OPTIMUM SPIN HALL GAIN OF A WRITE UNIT: A MODEL WITH ONE UNKNOWN

1. Layout and conventions

A charge current Ic from the preceding logic stage runs along x in a heavy-metal strip of width w and thickness t. A magnet on top covers the width w and a length L along the current. The spin Hall effect drives a spin current along z, from the bottom face z = 0 to the magnet at z = t, with its spin axis along y.

Gain: Is/Ic, where Is is the spin current entering the magnet.

Units: the spin current density is js = j↑ − j↓, in charge-current units. A spin current Is carries angular momentum at a rate of magnitude ħIs/(2e).

Spin voltage: V = (V↑ − V↓)/2, with V↑ and V↓ the electrochemical potentials of the two spin species expressed as voltages.

Sign: θ > 0 is the magnitude of the spin Hall ratio. The direction of the spin axis is chosen so that Hall flow towards the magnet is positive.

Premises:
- All charge flows in the metal, with uniform density Jc = Ic/(wt).
- Under the magnet, V depends on z alone.
- Terms beyond first order in θ are dropped.
- No spin crosses the bottom face: js(0) = 0.
- The magnet is an ideal spin sink: V(t) = 0.

With conductivity σ and spin diffusion length λ,

js = θJc − σ dV/dz,  djs/dz = −σV/λ²,  hence d²V/dz² = V/λ².

2. From the film to two nodes

Let the faces be nodes with spin voltages Vb (bottom) and Vt (top). Put x = t/λ from here on, A = wL and G = σA/λ. The diffusion equation gives

V(z) = [Vb sinh(x − z/λ) + Vt sinh(z/λ)]/sinh x.

The diffusive current −σA dV/dz at the two faces is then

bottom: g(Vb − Vt) + sVb
top: g(Vb − Vt) − sVt

with g = G/sinh x and s = G tanh(x/2).

So the film is a three-element circuit: a conductance g between the nodes, and a conductance s from each node to spin ground. The s elements carry spin relaxation. In parallel with g, a source drives the Hall current IH = θJcA from bottom to top. No thin-film expansion has been made.

3. Solution

The sink sets Vt = 0. One unknown, Vb, remains. It cannot be dropped: Vb = 0 would leave a current IH through the bottom face, against js(0) = 0.

Bottom node: IH + (g + s)Vb = 0, so Vb = −IH/(g + s).

Top node: Is = IH + gVb = IH s/(g + s).

Since g + s = G coth x, the divider ratio is

s/(g + s) = tanh(x/2) tanh x = 1 − sech x.

With IH = θ(L/t)Ic,

Is/Ic = θ(L/t)[1 − sech(t/λ)] = (θL/λ) F(x),  F(x) = (1 − sech x)/x.

Reading: Is = −sVb. The spin delivered to the magnet equals the opposite spin relaxed in the bottom element. With s = 0, backflow through g would cancel the Hall current.

4. Comparison with the continuous film

Solving the diffusion equation directly with js(0) = 0 and V(t) = 0 gives

js(z) = θJc[1 − cosh(x − z/λ)/cosh x].

At z = t this is θJc(1 − sech x). Multiplied by A, it is the two-node result for every t. The circuit replaces the interior profile but keeps both face currents.

5. The optimum

Differentiate F and use cosh x − 1 = sinh x tanh(x/2):

F′(x) = −sech x tanh x · H(x)/x²,  H(x) = sinh x − tanh(x/2) − x.

H(0) = 0 and H′(0) = −1/2. For x > 0,

H″(x) = sinh x + ½ sech²(x/2) tanh(x/2) > 0,

and H grows without bound. H therefore starts negative and crosses zero once, at x = x₁. F rises before x₁ and falls after it, so this is the global maximum:

x₁ = 1.506,  F(x₁) = sech x₁ tanh x₁ = 0.3833.

General statement: at fixed L, λ and θ,

t₁ = 1.51 λ,  (Is/Ic)max = 0.383 θL/λ.

The two limits show the competition. For x → 0, F/x → 1/2: the gain grows as θLt/(2λ²), limited by backflow. For x → ∞, xF → 1: the gain falls as θL/t, because added metal carries charge without adding spin current at the magnet.

6. A version with an algebraic optimum

Keep the leading thin-film form of each element: g → G/x and s → Gx/2. The same divider gives

F₀(x) = x/(2 + x²),  F₀′(x) = (2 − x²)/(2 + x²)².

Its maximum is 1/(2√2) at x = √2.

Since cosh x > 1 + x²/2 for x > 0, F₀ < F at every thickness. The peak of F₀ is 7.8 percent below that of F, and its position is 6.1 percent below x₁.

7. Numbers for a model strip

Take a model heavy-metal strip under a magnet of length L = 100 nm, with w = 50 nm and Ic = 0.1 mA. Assumed parameters: θ = 0.2, λ = 2 nm, σ = 5 × 10⁵ A/(V m). The results belong to this model.

Optimum thickness: t₁ = 3.01 nm
Maximum gain: 3.83
Spin current into the magnet: Is = 0.383 mA
Bottom spin voltage: Vb = −0.481 mV

Gain against thickness (two-node model; leading-element version):

t = 1 nm: 2.26; 2.22
t = 2 nm: 3.52; 3.33
t = 4 nm: 3.67; 3.33
t = 8 nm: 2.41; 2.22

The maximum gain exceeds one when L > λ/[θF(x₁)], here 26.1 nm. A gain above one is compatible with charge conservation: Ic crosses the section wt, while Is crosses the larger area wL.

How much gain is lost when the film is thinner or thicker than t₁? The gain of both versions is plotted against t for L = 100 nm, λ = 2 nm and θ = 0.2, with t₁ of the two-node model marked. The gain drops steeply on the thin side and slowly on the thick side, so a film somewhat too thick loses less than one too thin by the same amount; the leading-element version runs lower but keeps this shape.

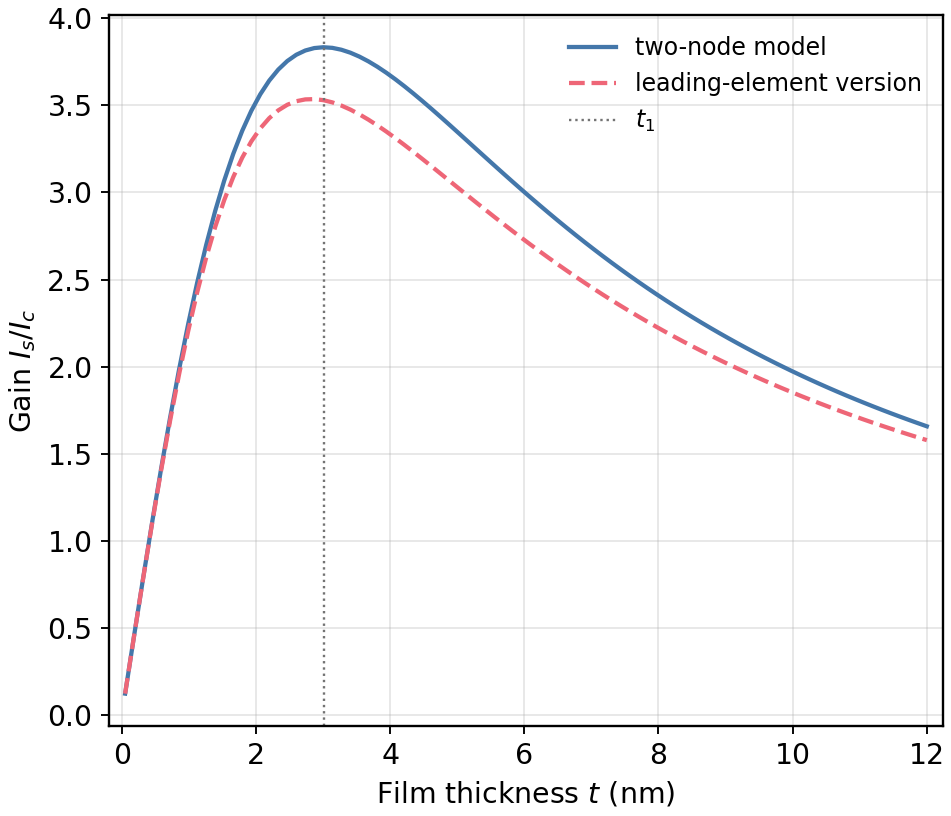

8. Exercise: least heat instead of least current

Is is prescribed. Which thickness minimises the Joule heat in the strip section under the magnet?

Solution. The section has resistance L/(σwt), and Ic = Is t/[θL(1 − sech x)]. The heat per time is

P = Is² t/[θ²σwL(1 − sech x)²].

So (1 − sech x)²/x must be largest. Its derivative has the sign of −[H(x) − x]. This bracket is again convex, with H(x) − x = 0 and slope −3/2 at x = 0, so it has one positive root x₂. At x₁ the bracket equals −x₁ < 0, hence x₂ > x₁.

Result: x₂ = 2.45, or t₂ = 4.89 nm in the model strip. At the thickness of maximum gain, the heat for the same Is is 1.27 times this minimum. Least current and least heat call for different thicknesses.